Dear colleague,

For a negative hopping integral between two atoms of a tight-binding solid, their bond order is half the difference between the numbers of electrons in the bonding and the antibonding combination of their orbitals. I derive this for you from the Green's function, express the moments of the two densities of states as sums over hopping paths, and then evaluate the result for the half-filled simple cubic s band.

Premises and conventions

I take a finite set of atoms with one orbital |i⟩ on each, and the orbitals are orthonormal: ⟨i|j⟩ = δ_ij. The electrons are independent. Their Hamiltonian H does not depend on spin, and its matrix is real and symmetric, with on-site energies ε_i = H_ii and hopping integrals H_ij = H_ji. Its orthonormal eigenstates |ν⟩, with energies E_ν, can therefore be chosen with real coefficients c_iν = ⟨i|ν⟩. An i used as a label is a site, and an i used as a factor is the imaginary unit.

The temperature is zero. The occupation f_ν of a state is 1 below the Fermi energy E_F, 0 above it and 1/2 at it. Densities of states are per spin, whereas electron numbers and bond orders include both spins. I define the number of electrons on site i, and the bond order between two different sites i and j, by

N_i = 2 Σ_ν f_ν c_iν²,   Θ_ij = 2 Σ_ν f_ν c_iν c_jν.   (1)

Inserting E_ν = Σ_ij c_iν H_ij c_jν into the band energy gives

E_band = 2 Σ_ν f_ν E_ν = Σ_i ε_i N_i + Σ_(i≠j) H_ij Θ_ij.   (2)

The last sum contains each pair twice, so the bond between i and j contributes the energy 2 H_ij Θ_ij.

The bond order from the Green's function

For a complex energy z outside the spectrum, let G(z) = (z − H)⁻¹. Inserting the complete set of eigenstates gives

G_ij(z) = ⟨i|G(z)|j⟩ = Σ_ν c_iν c_jν / (z − E_ν).   (3)

Since the coefficients are real, G_ij = G_ji. Now put z = E + iη with η > 0. Each pole becomes a Lorentzian of unit area,

−(1/π) Im [1/(E + iη − E_ν)] = (η/π) / [(E − E_ν)² + η²],

whose integral from −∞ to E_F is 1/2 + (1/π) arctan[(E_F − E_ν)/η]. As η → 0 this tends to 1, 1/2 or 0 according as E_ν lies below, at or above E_F, so it tends to f_ν. The real numerators in (3) pass through the imaginary part, and comparison with (1) yields

Θ_ij = −(2/π) Im ∫_(−∞)^(E_F) G_ij(E + i0) dE.   (4)

Here and below, i0 means that η → 0 is taken after the integration.

The decomposition

The weights c_iν c_jν in (3) sum to ⟨i|j⟩ = 0, so they cannot form a normalised, non-negative density. To obtain such densities I introduce the states

|+⟩ = (|i⟩ + |j⟩)/√2,   |−⟩ = (|i⟩ − |j⟩)/√2.

They are orthonormal because |i⟩ and |j⟩ are. For any operator A with A_ij = A_ji, multiplying out gives

⟨±|A|±⟩ = (A_ii + A_jj ± A_ij ± A_ji)/2 = (A_ii + A_jj)/2 ± A_ij.   (5)

With A = H, the mean energies of the two states are (ε_i + ε_j)/2 ± H_ij. For H_ij < 0 the state |+⟩ is the lower one, and I call it bonding and |−⟩ antibonding. For H_ij > 0 the names are exchanged and the formulas stay the same.

With A = G, equation (5) reads G_±± = (G_ii + G_jj)/2 ± G_ij. Subtracting the two versions removes the site terms and leaves

G_ij(z) = [G₊₊(z) − G₋₋(z)]/2.   (6)

Each term on the right is a diagonal element in a normalised state and defines a density of states

D_±(E) = −(1/π) Im G_±±(E + i0) = Σ_ν ⟨±|ν⟩² δ(E − E_ν).   (7)

Both densities are non-negative, and both have unit area by the completeness of the eigenstates. The numbers of electrons in the two states are

N_± = 2 ∫_(−∞)^(E_F) D_±(E) dE = 2 Σ_ν f_ν ⟨±|ν⟩².

Inserting (6) into (4) and using (7) gives the result I stated at the start:

Θ_ij = (N₊ − N₋)/2.   (8)

The derivation has used the premises above and has required neither a periodic lattice nor equivalent sites.

If you add the two versions of (5) for G instead of subtracting them, you find N₊ + N₋ = N_i + N_j. With N_av = (N_i + N_j)/2, this and (8) give N_± = N_av ± Θ_ij. Each N_± lies between 0 and 2, since D_± is non-negative with unit area. Hence

|Θ_ij| ≤ min(N_av, 2 − N_av) ≤ 1.

An isolated dimer with equal on-site energies, negative hopping and two electrons reaches the bound: |+⟩ is then its occupied eigenstate, so N₊ = 2, N₋ = 0 and Θ_ij = 1.

The moments

By (7), the nth moment of each density is an expectation value of Hⁿ:

μ_n^± = ∫ Eⁿ D_±(E) dE = Σ_ν ⟨±|ν⟩² E_νⁿ = ⟨±|Hⁿ|±⟩.

A power of a symmetric matrix is symmetric, so (5) applies with A = Hⁿ. Defining the site moments μ_n^i = ⟨i|Hⁿ|i⟩ and the interference terms ζ_n = ⟨i|Hⁿ|j⟩, I obtain

μ_n^± = (μ_n^i + μ_n^j)/2 ± ζ_n.   (9)

Written as a matrix product, ζ_n is the sum of H_il H_lm … H_pj, with n factors, over all intermediate sites l, m, …, p. It is thus a sum over paths of n steps from i to j, where a step is a hop or, with a factor ε_l, a stay on a site l. In the same way μ_n^i is a sum over paths that start and end on i. The closed paths enter D₊ and D₋ equally, and the paths that link the two atoms make the whole difference between their moments.

The first interference terms are ζ₀ = 0 and ζ₁ = H_ij. For ε_i = ε_j = 0, the densities are therefore centred at ±H_ij. In that case μ₂^i = Σ_l H_il² and ζ₂ = Σ_l H_il H_lj, so (9) gives the variances

b_±² = μ₂^± − (μ₁^±)² = (1/2) Σ_(l≠i,j) (H_il ± H_jl)².   (10)

The hopping within the bond separates the two centres, and the hopping to the surrounding atoms sets the two widths.

The interference terms also constrain how the bond order varies with filling. Integrate E_Fⁿ Θ_ij over E_F, from an energy below the spectrum to an energy E_b above it. Each term of (1) switches on at E_F = E_ν, so

∫ E_Fⁿ Θ_ij dE_F = 2 Σ_ν c_iν c_jν (E_bⁿ⁺¹ − E_νⁿ⁺¹)/(n + 1) = −2 ζ_(n+1)/(n + 1).

The term in E_b has dropped out because ζ₀ = 0. For n = 0 this says that the area under the curve of bond order against Fermi energy is −2H_ij, whatever the surroundings of the bond.

Illustration: the simple cubic s band at half filling

My model is a simple cubic lattice with unit spacing, zero on-site energies and hopping −t between nearest neighbours, with an assumed t = 1 eV. I take a periodic cube of L³ sites with L even and let L → ∞. The bond from i to j points along axis 1.

Each hop changes the parity of the sum of the site coordinates. Closed paths thus have even length and paths from i to j have odd length, so the odd site moments and the even ζ_n vanish. Hopping out to one of six neighbours and back gives μ₂^i = 6t², and the direct hop gives ζ₁ = −t.

A three-step path from i to j consists either of two forward hops and one backward hop along axis 1, in 3 orders, or of one forward hop and an opposite pair along axis 2 or axis 3, in 6 orders for each axis. Therefore ζ₃ = −15 t³. A closed four-step path is a three-step path to one of the six neighbours followed by the hop home, so μ₄^i = 90 t⁴. Equation (9) now gives

μ₁^± = ∓t,   μ₂^± = 6t²,   μ₃^± = ∓15 t³,   μ₄^± = 90 t⁴.

Both variances are b² = 6t² − t² = 5t². This agrees with (10), since each atom has five other neighbours and none is shared.

To find the occupations I use the Bloch states, with amplitudes L^(−3/2) exp(ik·r) on the sites r and energies E(k) = −2ts, where s = cos k₁ + cos k₂ + cos k₃. The total weight of |±⟩ in a degenerate level does not depend on the basis chosen in that level, so I may use these complex states in (7) with the weights

|⟨k|±⟩|² = |1 ± exp(−ik₁)|²/(2L³) = (1 ± cos k₁)/L³.

Shifting all three components of k by π reverses both s and cos k₁. It follows that D₋(E) = D₊(−E) and that the spectrum is symmetric about zero. Half filling, one electron per site, then means E_F = 0, with the states of s > 0 occupied. Writing ⟨…⟩_k for the average over the Brillouin zone, I have ⟨f⟩_k = 1/2 and

N_± = 2 ⟨f (1 ± cos k₁)⟩_k = 1 ± 2 ⟨f cos k₁⟩_k.

Cubic symmetry lets me replace cos k₁ by s/3 in the last average, and the symmetry between s and −s gives ⟨f s⟩_k = ⟨|s|⟩_k/2. Equation (8) becomes Θ_ij = ⟨|s|⟩_k/3.

Next I use the identity |s| = (2/π) ∫₀^∞ [1 − cos(us)]/u² du. Its integrand is non-negative, so the zone average may be taken inside the integral. The average of exp(ius) factorises into three equal one-dimensional averages, each the Bessel function J₀(u). An integration by parts, with J₀′ = −J₁ and with boundary terms that vanish at both ends, then gives

Θ_ij = (2/(3π)) ∫₀^∞ [1 − J₀(u)³]/u² du = (2/π) ∫₀^∞ J₀(u)² J₁(u)/u du.   (11)

This is independent of the size of t. Numerical integration gives

N₊ = 1.334,   N₋ = 0.666,   Θ_ij = 0.334.

By (2), the model's energy per bond is −2tΘ_ij = −0.668 eV. With three bonds per site, its band energy is −2.005 eV per site.

To see how much of this bond order the centres and widths supply, I replace D_± by assumed semi-ellipses with the same area, centre and variance,

D_±(E) ≈ √[4b² − (E ± t)²]/(2πb²)   for |E ± t| ≤ 2b,

and zero elsewhere. They are mirror images of each other, so E_F remains zero. Measured in units of the half-width 2b, the Fermi energy lies a distance y = t/(2b) = 1/(2√5) above the bonding centre and the same distance below the antibonding centre. Integrating up to it gives N_± ≈ 1 ± (4/π) ∫₀^y √(1 − x²) dx, and (8) yields

Θ_ij ≈ (2/π) [arcsin y + y √(1 − y²)] = 0.282.

With this assumed shape, the moments up to the second, which come from paths of at most two hops, give you 84 percent of the bond order 0.334 of the full lattice.

The figure compares the bond order of the full lattice with that of the semi-ellipses as the Fermi energy moves through the band, with t and b² = 5t² held fixed. Both curves peak at half filling, where they reach 0.334 and 0.282 respectively. Both also enclose the area −2H_ij = 2t, so what the semi-ellipses miss around the band centre they make up on the flanks.

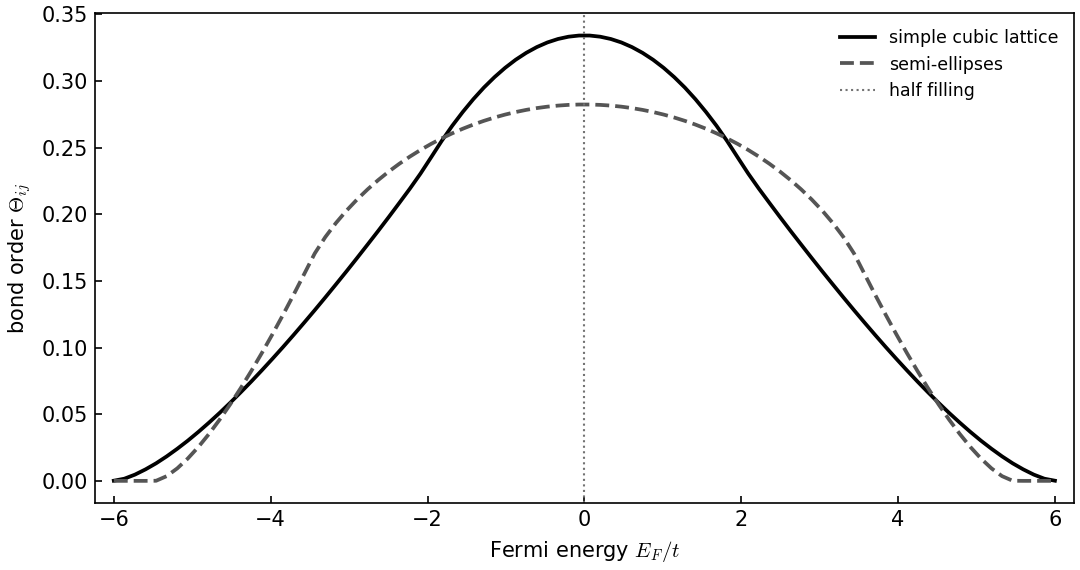

